\section*{Free-molecular ceiling on gap conductance}

\subsection*{Statement}

Two plane, parallel walls at temperatures $T_1=T+\Delta T/2$ and $T_2=T-\Delta T/2$ face each other across a gap of width $s$. The gap holds an ideal gas of molar mass $M$, molecular mass $m$ and heat-capacity ratio $\gamma$. Molecules cross from wall to wall without striking one another, which is the limit of a mean free path much greater than $s$. Let $q$ be the heat flux carried by the gas from wall 1 to wall 2, and define the gap conductance for a small temperature difference as
\begin{equation}
h=\lim_{\Delta T\to 0}\frac{q}{\Delta T}.
\end{equation}
Let $p$ be the gas pressure in the equilibrium state reached when $\Delta T\to0$, and let $a_1,a_2$, with $0<a_i\le 1$, be the energy accommodation coefficients of the walls. Then
\begin{equation}
h=F\,\frac{\gamma+1}{\gamma-1}\,p\,\sqrt{\frac{R}{8\pi M T}},
\qquad
F=\frac{a_1a_2}{a_1+a_2-a_1a_2}.
\label{main}
\end{equation}
Here $R$ is the molar gas constant. Below, $k$ is the Boltzmann constant, so that $R/M=k/m$, and $n=p/(kT)$ is the number density.

The accommodation coefficient is defined through energy fluxes. If a wall at $T_i$ receives the energy flux $J_{\rm in}$ and returns $J_{\rm out}$, then
\begin{equation}
J_{\rm in}-J_{\rm out}=a_i\left(J_{\rm in}-J_i\right),
\label{acc}
\end{equation}
where $J_i$ is the energy flux that the same number of molecules would carry away if they left in equilibrium with the wall. The energy counted is translational plus internal.

\subsection*{Consequences}

\textbf{Pressure and width.} At fixed $T$, $\gamma$ and $a_i$, the conductance is proportional to $p$. The width $s$ does not appear, so narrowing a gap that is already collisionless leaves $h$ unchanged at fixed $p$, $T$, $\gamma$ and $a_i$.

\textbf{Ceiling.} The wall factor obeys
\begin{equation}
\frac1F=\frac1{a_1}+\frac{1-a_2}{a_2}\ \ge\ \frac1{a_1},
\end{equation}
and the same holds with the walls exchanged. Hence $F\le\min(a_1,a_2)\le1$, and
\begin{equation}
h\le h_{\max}=\frac{\gamma+1}{\gamma-1}\,p\,\sqrt{\frac{R}{8\pi MT}},
\end{equation}
with equality for $a_1=a_2=1$.

\textbf{Sensitivity to the walls.} Differentiating $1/F=1/a_1+1/a_2-1$ gives
\begin{equation}
\frac{\partial\ln h}{\partial\ln a_i}=\frac{F}{a_i}.
\end{equation}
The wall with the smaller coefficient therefore has the larger relative influence on $h$.

\textbf{Temperature.} With $\gamma$ and $a_i$ constant, $h\propto T^{-1/2}$ at fixed pressure. At fixed number density, $p=nkT$ turns this into $h\propto T^{1/2}$.

\subsection*{Example: a wafer above a transfer blade}

Nitrogen at 10~Pa and 300~K fills a gap of 20~$\mu$m between a wafer and a transfer blade. The molecular mass is 28.014~amu. The molecule is modelled as a classical rigid rotor with an assumed 5 quadratic energy terms, three translational and two rotational, which gives $\gamma=7/5$. The assumed accommodation coefficients are $a_1=$~0.8 for the wafer and $a_2=$~0.7 for the blade.

For hard spheres of diameter $d$ in equilibrium the mean free path is
\begin{equation}
\lambda=\frac{kT}{\sqrt2\,\pi d^2p}.
\end{equation}
With an assumed $d=$~0.4~nm this is 583~$\mu$m, or 29.1 gap widths. The ratio exceeds 20, and the collisionless limit is adopted. The facing area is 200~cm$^2$, and the wafer is 2~K warmer than the blade. This difference is less than one hundredth of $T$, and the linear conductance is used.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Model value\\
\hline
Wall factor $F$ & 0.596\\
Ceiling $h_{\max}$ & 11.9 $\mathrm{W\,m^{-2}\,K^{-1}}$\\
Conductance $h$ & 7.09 $\mathrm{W\,m^{-2}\,K^{-1}}$\\
Heat flux $h\,\Delta T$ & 14.2 $\mathrm{W\,m^{-2}}$\\
Heat flow through the gas & 0.284 W\\
Sensitivity $F/a_1$ & 0.745\\
Sensitivity $F/a_2$ & 0.851\\
\hline
\end{tabular}
\end{center}

These values belong to the model with its assumed coefficients, rotor and diameter. They give the gas contribution; solid contact and radiation are separate paths.

The plot below shows $h$ against the wafer coefficient $a_1$ for three values of the blade coefficient $a_2$, with nitrogen held at 10~Pa and 300~K. For $a_2=1$ the conductance rises linearly and reaches the ceiling at $a_1=1$. For a smaller $a_2$ the curve flattens as $a_1$ grows and ends at $a_2h_{\max}$, so improving the wafer surface alone cannot lift $h$ beyond the limit set by the blade.

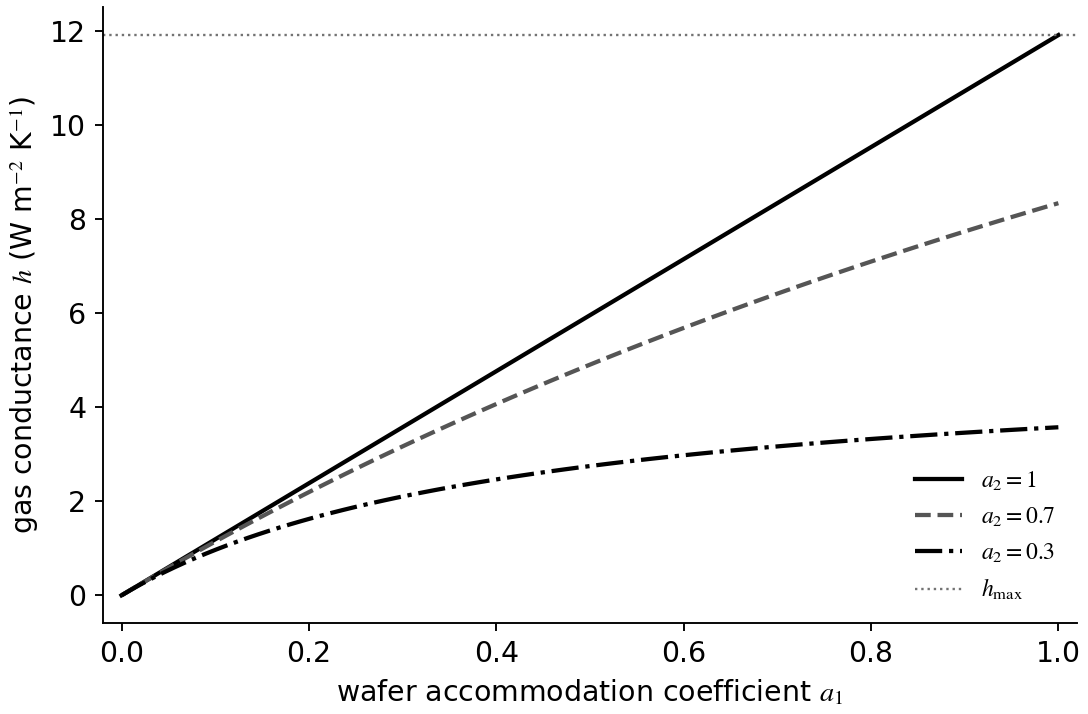

\subsection*{First derivation: balance of two molecular streams}

\textbf{Number flux.} In equilibrium the velocity component $w$ along the wall normal has the Maxwell distribution. The number of molecules striking unit area per unit time is
\begin{equation}
\Gamma=n\sqrt{\frac{m}{2\pi kT}}\int_0^\infty w\,e^{-mw^2/(2kT)}\,dw
=n\sqrt{\frac{kT}{2\pi m}}
=\frac{p}{\sqrt{2\pi mkT}} .
\label{flux}
\end{equation}

\textbf{Energy per crossing molecule.} Fast molecules reach the wall more often, so averages over the stream carry the weight $w$. The mean energy of normal motion in the stream is
\begin{equation}
\frac{\int_0^\infty \tfrac12 mw^3e^{-mw^2/(2kT)}\,dw}
{\int_0^\infty w\,e^{-mw^2/(2kT)}\,dw}=kT .
\end{equation}
The two tangential components are independent of $w$ and contribute $kT/2$ each. The internal energy is also independent of $w$ and keeps its bulk mean $u(T)$. A molecule of the stream thus carries on average
\begin{equation}
e(T)=2kT+u(T).
\end{equation}
The heat capacity at constant volume per molecule of an ideal gas is
\begin{equation}
\frac{3k}{2}+\frac{du}{dT}=\frac{k}{\gamma-1}.
\label{cv}
\end{equation}
It follows that
\begin{equation}
\frac{de}{dT}=\frac{k}{\gamma-1}+\frac k2
=\frac{\gamma+1}{2(\gamma-1)}\,k .
\label{slope}
\end{equation}

\textbf{Balance at the walls.} In the steady state no molecules accumulate, so the streams in the two directions have the same number flux $\Gamma$. Let $J_+$ be the energy flux from wall 1 towards wall 2 and $J_-$ the energy flux in the opposite direction. Without collisions in the gap, each stream arrives with the energy with which it left, and $q=J_+-J_-$. Write $e_i=e(T_i)$. Definition \eqref{acc}, applied to each wall, gives
\begin{align}
J_--J_+&=a_1\left(J_--\Gamma e_1\right),\\
J_+-J_-&=a_2\left(J_+-\Gamma e_2\right).
\end{align}
Since the left sides are $-q$ and $q$,
\begin{equation}
J_-=\Gamma e_1-\frac{q}{a_1},\qquad
J_+=\Gamma e_2+\frac{q}{a_2}.
\end{equation}
Subtracting the first expression from the second yields
\begin{equation}
q=-\Gamma(e_1-e_2)+q\left(\frac1{a_1}+\frac1{a_2}\right),
\end{equation}
and therefore
\begin{equation}
q=\frac{\Gamma(e_1-e_2)}{1/a_1+1/a_2-1}=F\,\Gamma\,(e_1-e_2).
\end{equation}

\textbf{Small difference.} The factor $e_1-e_2$ is of first order in $\Delta T$, with slope \eqref{slope}. To that order $\Gamma$ takes its equilibrium value \eqref{flux}. Hence
\begin{equation}
h=F\,\frac{p}{\sqrt{2\pi mkT}}\,
\frac{\gamma+1}{2(\gamma-1)}\,k
=F\,\frac{\gamma+1}{\gamma-1}\,p\sqrt{\frac{k}{8\pi mT}} .
\end{equation}
With $k/m=R/M$ this is \eqref{main}.

\subsection*{Second derivation: equilibrium fluctuations of one molecule}

This route follows a single molecule over a long time $t$. It obtains the response to $\Delta T$ from averages taken with both walls at $T$.

\textbf{Wall model.} At each impact on wall $i$ the molecule is thermalised with probability $a_i$: it leaves with a fresh velocity and internal state drawn from equilibrium at $T_i$. With probability $1-a_i$ it is reflected specularly and keeps its internal state. The choice is independent of the molecule's state. Such a wall returns $J_{\rm out}=(1-a_i)J_{\rm in}+a_iJ_i$, so $a_i$ agrees with definition \eqref{acc}.

\textbf{Distribution after thermalisation.} Let $E$ be the total energy of the molecule. The probability density of its state on emission is
\begin{equation}
g_T=\frac{w\,e^{-E/(kT)}}{Z(T)},\qquad w>0,
\end{equation}
where $Z$ normalises the density. The integral over $w$ contributes a factor proportional to $T$, and each tangential component one proportional to $T^{1/2}$. With the internal partition function $Z_{\rm int}$ this makes $Z\propto T^2Z_{\rm int}(T)$. Let $\bar E$ be the mean of $E$ under $g_T$. Differentiation of $Z$ gives
\begin{equation}
\bar E=kT^2\frac{d\ln Z}{dT}=2kT+u(T),
\qquad
\frac{\partial\ln g_T}{\partial T}=\frac{E-\bar E}{kT^2},
\label{score}
\end{equation}
and a second differentiation gives the variance. With \eqref{cv} for $du/dT$,
\begin{equation}
\operatorname{Var}E=kT^2\frac{d\bar E}{dT}
=\frac{\gamma+1}{2(\gamma-1)}\,(kT)^2 .
\label{var}
\end{equation}

\textbf{Legs.} Call the path between two successive thermalisations a leg. The energy $E$ is constant along a leg. A leg that ends on the wall where it began transfers no net energy between the walls. A leg from wall 1 to wall 2 transfers $E$, and one from wall 2 to wall 1 transfers $-E$.

A leg that starts at wall 1 ends at wall 2 if the molecule is thermalised there at the first arrival, or after any number of specular double reflections. The probability is
\begin{equation}
P_{12}=a_2\sum_{j=0}^{\infty}\left[(1-a_1)(1-a_2)\right]^j
=\frac{a_2}{a_1+a_2-a_1a_2}.
\label{prob}
\end{equation}

\textbf{Rate of transferring legs.} In equilibrium the mean time of one crossing, taken over emitted molecules, is
\begin{equation}
\tau=s\,\frac{\int_0^\infty e^{-mw^2/(2kT)}\,dw}
{\int_0^\infty w\,e^{-mw^2/(2kT)}\,dw}
=s\sqrt{\frac{\pi m}{2kT}} .
\label{tau}
\end{equation}
The number of crossings in a leg is fixed by the random choices at the walls and is independent of $w$. The mean duration of a leg is therefore $\tau$ times its mean number of crossings, and by the renewal theorem the molecule makes $1/\tau$ crossings per unit time in the long run. Crossings alternate in direction, so wall 1 is struck at the rate $1/(2\tau)$. A fraction $a_1$ of these impacts starts a leg, and a fraction $P_{12}$ of those legs ends at wall 2. The rate of legs from wall 1 to wall 2 is
\begin{equation}
\nu=\frac{a_1P_{12}}{2\tau}=\frac{F}{2\tau}.
\label{rate}
\end{equation}
Exchanging the walls leaves $F$ unchanged, so legs from wall 2 to wall 1 have the same rate.

\textbf{Transferred energy.} Number the legs begun before time $t$ by $l$. Let $\sigma_l=+1$ if leg $l$ starts at wall 1 and $\sigma_l=-1$ if it starts at wall 2. Let $\chi_l=1$ if it ends on the opposite wall and $\chi_l=0$ otherwise. Define
\begin{equation}
Q=\sum_l\chi_l\sigma_l\,(E_l-\bar E),
\end{equation}
with $\bar E$ taken at $T$. Transferring legs alternate in direction, so subtracting $\bar E$ changes the sum by at most $\bar E$. The incomplete legs at the two ends of the time interval add a finite mean energy. Neither affects the mean transfer rate as $t\to\infty$, and that rate is the limit of $\langle Q\rangle/t$.

\textbf{Response.} Now set the walls to $T\pm\Delta T/2$. The temperatures enter the probability of a path through one factor $g_{T_i}$ for each emission. By \eqref{score}, the logarithm of the path probability has the derivative
\begin{equation}
S=\sum_l\frac{\sigma_l\,(E_l-\bar E)}{2kT^2}
\end{equation}
with respect to $\Delta T$ at $\Delta T=0$. Consequently
\begin{equation}
\left.\frac{d\langle Q\rangle}{d\Delta T}\right|_{0}=\langle QS\rangle_0,
\end{equation}
where the subscript on the right marks an average in equilibrium. In the product $QS$, terms from two different legs average to zero: given everything before the later emission, its energy has mean $\bar E$, and the choices that fix $\chi$ are independent of it. Terms from the same leg contribute $\chi_l\operatorname{Var}E/(2kT^2)$. Transferring legs of both directions number $2\nu t$ on average for large $t$, so
\begin{equation}
\lim_{t\to\infty}\frac{\langle QS\rangle_0}{t}
=\frac{\operatorname{Var}E}{2kT^2}\,2\nu
=\frac{\nu\operatorname{Var}E}{kT^2}.
\end{equation}

\textbf{All molecules.} Unit wall area has $ns$ independent molecules above it. With \eqref{var}, \eqref{tau} and \eqref{rate},
\begin{equation}
h=ns\,\frac{F}{2\tau}\,\frac{\operatorname{Var}E}{kT^2}
=\frac{nF}{2}\sqrt{\frac{2kT}{\pi m}}\;
\frac{\gamma+1}{2(\gamma-1)}\,k .
\end{equation}
The width cancels: a wider gap holds more molecules, and each crosses less often in the same proportion. Inserting $n=p/(kT)$,
\begin{equation}
h=F\,\frac{\gamma+1}{\gamma-1}\,\frac{p}{4T}\sqrt{\frac{2kT}{\pi m}}
=F\,\frac{\gamma+1}{\gamma-1}\,p\sqrt{\frac{k}{8\pi mT}},
\end{equation}
which is \eqref{main} again.

\subsection*{What each route assumes}

\textbf{Both routes.} The walls are plane and parallel, and edges are left out. The gas is ideal, classical in its translational motion and free of collisions within the gap. The state is steady, no molecules are gained or lost at the walls, and $\Delta T$ enters to first order. The heat-capacity ratio is taken at $T$ and includes the internal energy that the molecules exchange with the walls.

\textbf{Stream balance.} Each wall is described by one constant coefficient for the total energy flux, defined by \eqref{acc}. The angular and speed distributions of the returning molecules need not be specified beyond this. The equilibrium distribution enters through $\Gamma$ and $e(T)$.

\textbf{Equilibrium fluctuations.} Each wall follows the stated mixture of full thermalisation and specular reflection, with a probability independent of the molecule's state. This is a more detailed wall model than the first route needs. The molecules are statistically independent. The derivative with respect to $\Delta T$ is taken at fixed $t$ before $t\to\infty$, and the two limits are assumed to be interchangeable. In return, the route needs no balance of energy streams between unequal walls: the conductance follows from the variance of the energy and the rate of transferring legs in equilibrium.